# Pearson coefficients from four range moments

## 1. Premises and conventions

- $x$ is depth, $R_p$ the mean depth of the implanted ions, and $t=x-R_p$.
- $f(t)$ is the normalised depth density: $f>0$ on an open interval $I$, finite or infinite, and $\int_I f\,dt=1$.
- The central moments are $M_n=\int_I t^n f\,dt$, with
$$M_0=1,\quad M_1=0,\quad M_2=s^2,\quad M_3=g s^3,\quad M_4=k s^4 .$$
Here $s>0$ is the straggle, $g$ the skewness and $k$ the kurtosis. No 3 is subtracted from $k$.
- $f$ is differentiable on $I$ and obeys Pearson's equation
$$\frac{df}{dt}=\frac{(t-a)\,f}{Q(t)},\qquad Q(t)=b_0+b_1t+b_2t^2,\qquad Q\neq0\ \text{on } I. \tag{1}$$
- $M_4$ is finite, and $t^nQf\to0$ at both ends of $I$ for $n=0,1,2,3$.

The four unknowns are $a,b_0,b_1,b_2$. The coefficient $b_1$ is left free at first; the condition $M_1=0$ will fix it.

## 2. Moment equations

Multiply (1) by $t^nQ$ and integrate over $I$:
$$\int_I t^nQ\,f'\,dt=\int_I t^n(t-a)f\,dt=M_{n+1}-aM_n .$$
The right side converges for $n\le3$ because $|t|^j\le1+t^4$ for $0\le j\le4$ and $M_4$ is finite. Integrate the left side by parts. The boundary term vanishes by premise, and
$$\frac{d}{dt}(t^nQ)=n b_0t^{n-1}+(n+1)b_1t^n+(n+2)b_2t^{n+1}.$$
Therefore, for $n=0,1,2,3$,
$$-n b_0M_{n-1}-(n+1)b_1M_n-(n+2)b_2M_{n+1}=M_{n+1}-aM_n, \tag{2}$$
where the first term is absent for $n=0$.

**$n=0$.** With $M_1=0$, (2) reads $-b_1=-a$, so
$$b_1=a .$$

Insert this in the other three equations.

**$n=1$.** $-b_0-3b_2s^2=s^2$, so
$$b_0=-s^2(1+3b_2). \tag{3}$$

**$n=2$.** $-3as^2-4b_2gs^3=gs^3-as^2$, so
$$a=-\tfrac12\,s g\,(1+4b_2). \tag{4}$$

**$n=3$.** $-3b_0s^2-4ags^3-5b_2ks^4=ks^4-ags^3$, so
$$-3b_0s^2-3ags^3=ks^4(1+5b_2). \tag{5}$$

## 3. Solution

Put (3) and (4) into (5) and divide by $s^4$:
$$3(1+3b_2)+\tfrac32g^2(1+4b_2)=k(1+5b_2).$$
Collect $b_2$ and multiply by 2:
$$(10k-12g^2-18)\,b_2=-(2k-3g^2-6).$$
Define
$$A=10k-12g^2-18,\qquad B=2k-3g^2-6 .$$
Then $Ab_2=-B$. The two quantities are linked by
$$A-5B=3g^2+12>0. \tag{6}$$
If $A$ were zero, (6) would give $B<0$, while $Ab_2=-B$ would require $B=0$. The premises thus imply $A\neq0$, and $b_2=-B/A$.

Back-substitution needs two sums:
$$1+3b_2=\frac{A-3B}{A}=\frac{4k-3g^2}{A},\qquad 1+4b_2=\frac{A-4B}{A}=\frac{2(k+3)}{A}.$$
With (3) and (4) the result is

$$\boxed{\;a=b_1=-\frac{s g(k+3)}{A},\quad b_0=-\frac{s^2(4k-3g^2)}{A},\quad b_2=-\frac{2k-3g^2-6}{A},\quad A=10k-12g^2-18\;}\tag{7}$$

Dimensions: $a$ is a length, $b_0$ a length squared, $b_2$ a pure number.

## 4. Two checks

**Gaussian.** For $g=0$, $k=3$: $A=12$, $a=0$, $b_0=-s^2$, $b_2=0$. Equation (1) becomes $f'=-tf/s^2$, whose normalised solution is the Gaussian of straggle $s$.

**A skewed density.** Take $f=\tfrac12(t+3)^2e^{-(t+3)}$ for $t>-3$, in a dimensionless $t$. Its moments are $M_1=0$, $M_2=3$, $M_3=6$, $M_4=45$, so $s=\sqrt3$, $g=2/\sqrt3$, $k=5$. Then (7) gives $A=16$, $a=-1$, $b_0=-3$, $b_2=0$. Direct differentiation gives
$$\frac{f'}{f}=\frac{2}{t+3}-1=\frac{t+1}{-3-t},$$
which is (1) with these coefficients. The signs of $a$ and $b_1$ are confirmed by a density with $g>0$.

## 5. When the solution is a single-peaked profile on the whole line

Take $I$ as the whole line and require
$$B>0,\qquad L^2\equiv4b_0b_2-a^2>0,\qquad L>0. \tag{8}$$
By (6), $B>0$ implies $A>5B>0$, hence $-\tfrac15<b_2<0$. Since $L^2>0$, $Q$ has no real zero. Since $b_2<0$, $Q$ is negative everywhere. By (1), $f'$ is positive for $t<a$ and negative for $t>a$: the one maximum lies at depth $R_p+a$. For $g>0$, (7) gives $a<0$, so the peak is shallower than the mean depth.

**Condition on $k$.** From (7),
$$\frac{A^2L^2}{s^2}=4(4k-3g^2)B-g^2(k+3)^2=(32-g^2)k^2-(78g^2+96)k+36g^4+63g^2 .$$
Let $g^2<32$, so that this parabola in $k$ opens upwards. A quarter of its discriminant is
$$(39g^2+48)^2-(32-g^2)(36g^4+63g^2)=36(g^2+4)^3 .$$
At $B=0$ the parabola has the value $-g^2(k+3)^2\le0$, so the point $k=3+\tfrac32g^2$ lies between its roots or on one of them. For $B>0$ the upper root alone matters, and (8) is equivalent to
$$k>k_{\rm IV}=\frac{39g^2+48+6(g^2+4)^{3/2}}{32-g^2}. \tag{9}$$

**Integration of (1).** Set $p=-1/b_2=A/B$; by (6), $p>5$. Replace $t$ by an angle $\theta\in(-\pi/2,\pi/2)$:
$$t=\frac p2\,(L\tan\theta+a),\qquad \frac{dt}{d\theta}=\frac{pL}{2\cos^2\theta}. \tag{10}$$
The definition of $L$ gives $b_0=-p(L^2+a^2)/4$. Completing the square,
$$Q=-\frac1p\Big(t-\frac{pa}{2}\Big)^2-\frac{pL^2}{4}=-\frac{pL^2}{4\cos^2\theta}.$$
Hence
$$\frac{d\ln f}{d\theta}=\frac{t-a}{Q}\,\frac{dt}{d\theta}=-\frac{2(t-a)}{L}=\nu-p\tan\theta,\qquad \nu=-\frac{(p-2)a}{L}.$$
Integrate, and normalise with $dt$ from (10):
$$f=K\cos^p\theta\;e^{\nu\theta},\qquad \frac1K=\frac{pL}{2}\,C,\qquad C=\int_{-\pi/2}^{\pi/2}\cos^{p-2}\theta\;e^{\nu\theta}\,d\theta. \tag{11}$$

**The constructed profile has the prescribed moments.** As $\theta\to\pm\pi/2$, (10) gives $|t|\cos\theta\to pL/2$, so $f$ falls as $|t|^{-p}$. Because $p>5$, $M_4$ is finite and $t^nQf\to0$ for $n\le3$. Equation (2) therefore holds for the moments of (11). With $b_1=a$ it reads
$$[1+(n+2)b_2]\,M_{n+1}=-n\,(aM_n+b_0M_{n-1}),\qquad n=0,\dots,3,$$
where the right side is zero for $n=0$. The bracket is positive because $b_2>-\tfrac15$. The recurrence fixes, in turn, $M_1=0$, then $M_2=s^2$ by (3), $M_3=gs^3$ by (4), and $M_4=ks^4$ by (5).

**Dose.** For a dose $\Phi$ (ions per area, integrated over the whole line) the concentration is $N(x)=\Phi f(x-R_p)$. At the peak $t=a$, and (10) gives $\tan\theta_m=\nu/p$. Thus
$$N_{\max}=\Phi K\cos^p\theta_m\,e^{\nu\theta_m},\qquad \theta_m=\arctan(\nu/p). \tag{12}$$
The plane $x=0$ has $t=-R_p$. The fraction of the distribution at $x<0$ is
$$\eta=\frac1C\int_{-\pi/2}^{\theta_s}\cos^{p-2}\theta\,e^{\nu\theta}\,d\theta,\qquad \theta_s=\arctan\!\left[-\frac{2R_p/p+a}{L}\right]. \tag{13}$$

## 6. Numerical illustration: As in amorphous Si

Model system: As implanted at 20 keV into amorphous Si, with the target continued to $x<0$ so that the density occupies the whole line. The dose is 10¹⁵ cm⁻². The four range moments are assumed parameters: $R_p$ = 20 nm, $s$ = 7 nm, $g$ = 0.5, $k$ = 4. The results below belong to this model.

**Admissibility.** Equation (9) gives $k_{\rm IV}$ = 3.47. The assumed $k$ exceeds it, so (8) holds and (11) applies.

**Coefficients from (7).**

| Quantity | Value |
|---|---|
| $A$ | 19 |
| $a=b_1$ | −1.29 nm |
| $b_0$ | −39.3 nm² |
| $b_2$ | −0.0658 |

**Shape parameters from (8), (10) and (11).**

| Quantity | Value |
|---|---|
| $L$ | 2.95 nm |
| $p$ | 15.2 |
| $\nu$ | 5.78 |
| $C$ | 2.12 |

**Moments recovered.** Numerical integration of (11) gives $M_2/s^2$ = 1, $M_3/s^3$ = 0.500 and $M_4/s^4$ = 4, in agreement with the inputs.

**Profile.** The peak lies at $R_p+a$ = 18.7 nm, shallower than the mean depth by 1.29 nm. Equation (12) gives $N_{\max}$ = 6.15 × 10²⁰ cm⁻³. Equation (13) gives the fraction $\eta$ = 8.9 × 10⁻⁴ at $x<0$.

How do the assumed skewness and kurtosis change the concentration profile from a Gaussian of the same dose, mean depth and straggle? The plot shows $N(x)$ from (11) and that Gaussian, both for $\Phi$ = 10¹⁵ cm⁻², $R_p$ = 20 nm and $s$ = 7 nm, with $g$ = 0.5 and $k$ = 4 in (11). The Pearson profile lies below the Gaussian at $x=0$ but far above it in the deep tail, where at a depth of 50 nm it still has a concentration of 1.9 × 10¹⁸ cm⁻³, against 5.9 × 10¹⁶ cm⁻³ for the Gaussian.

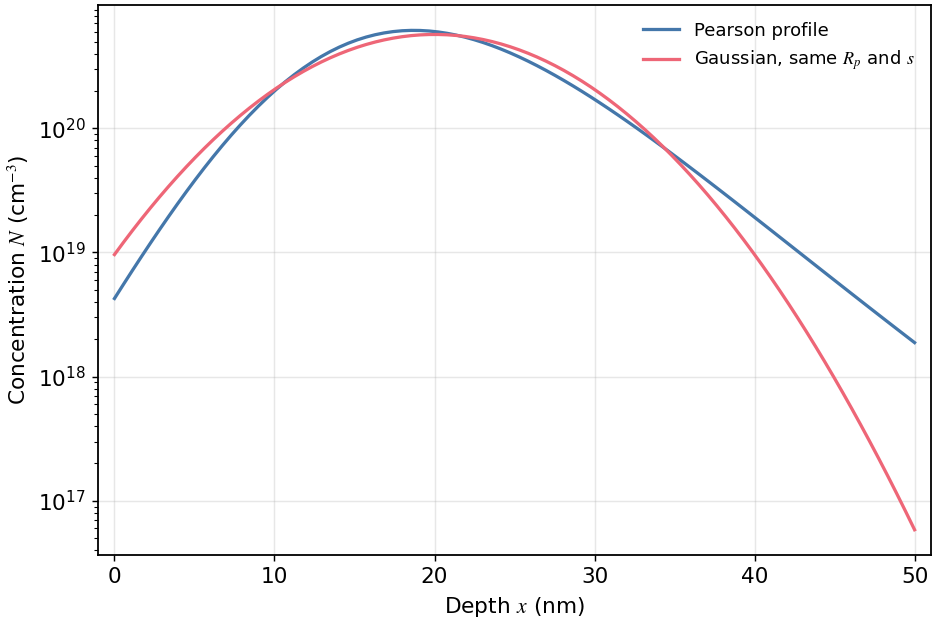

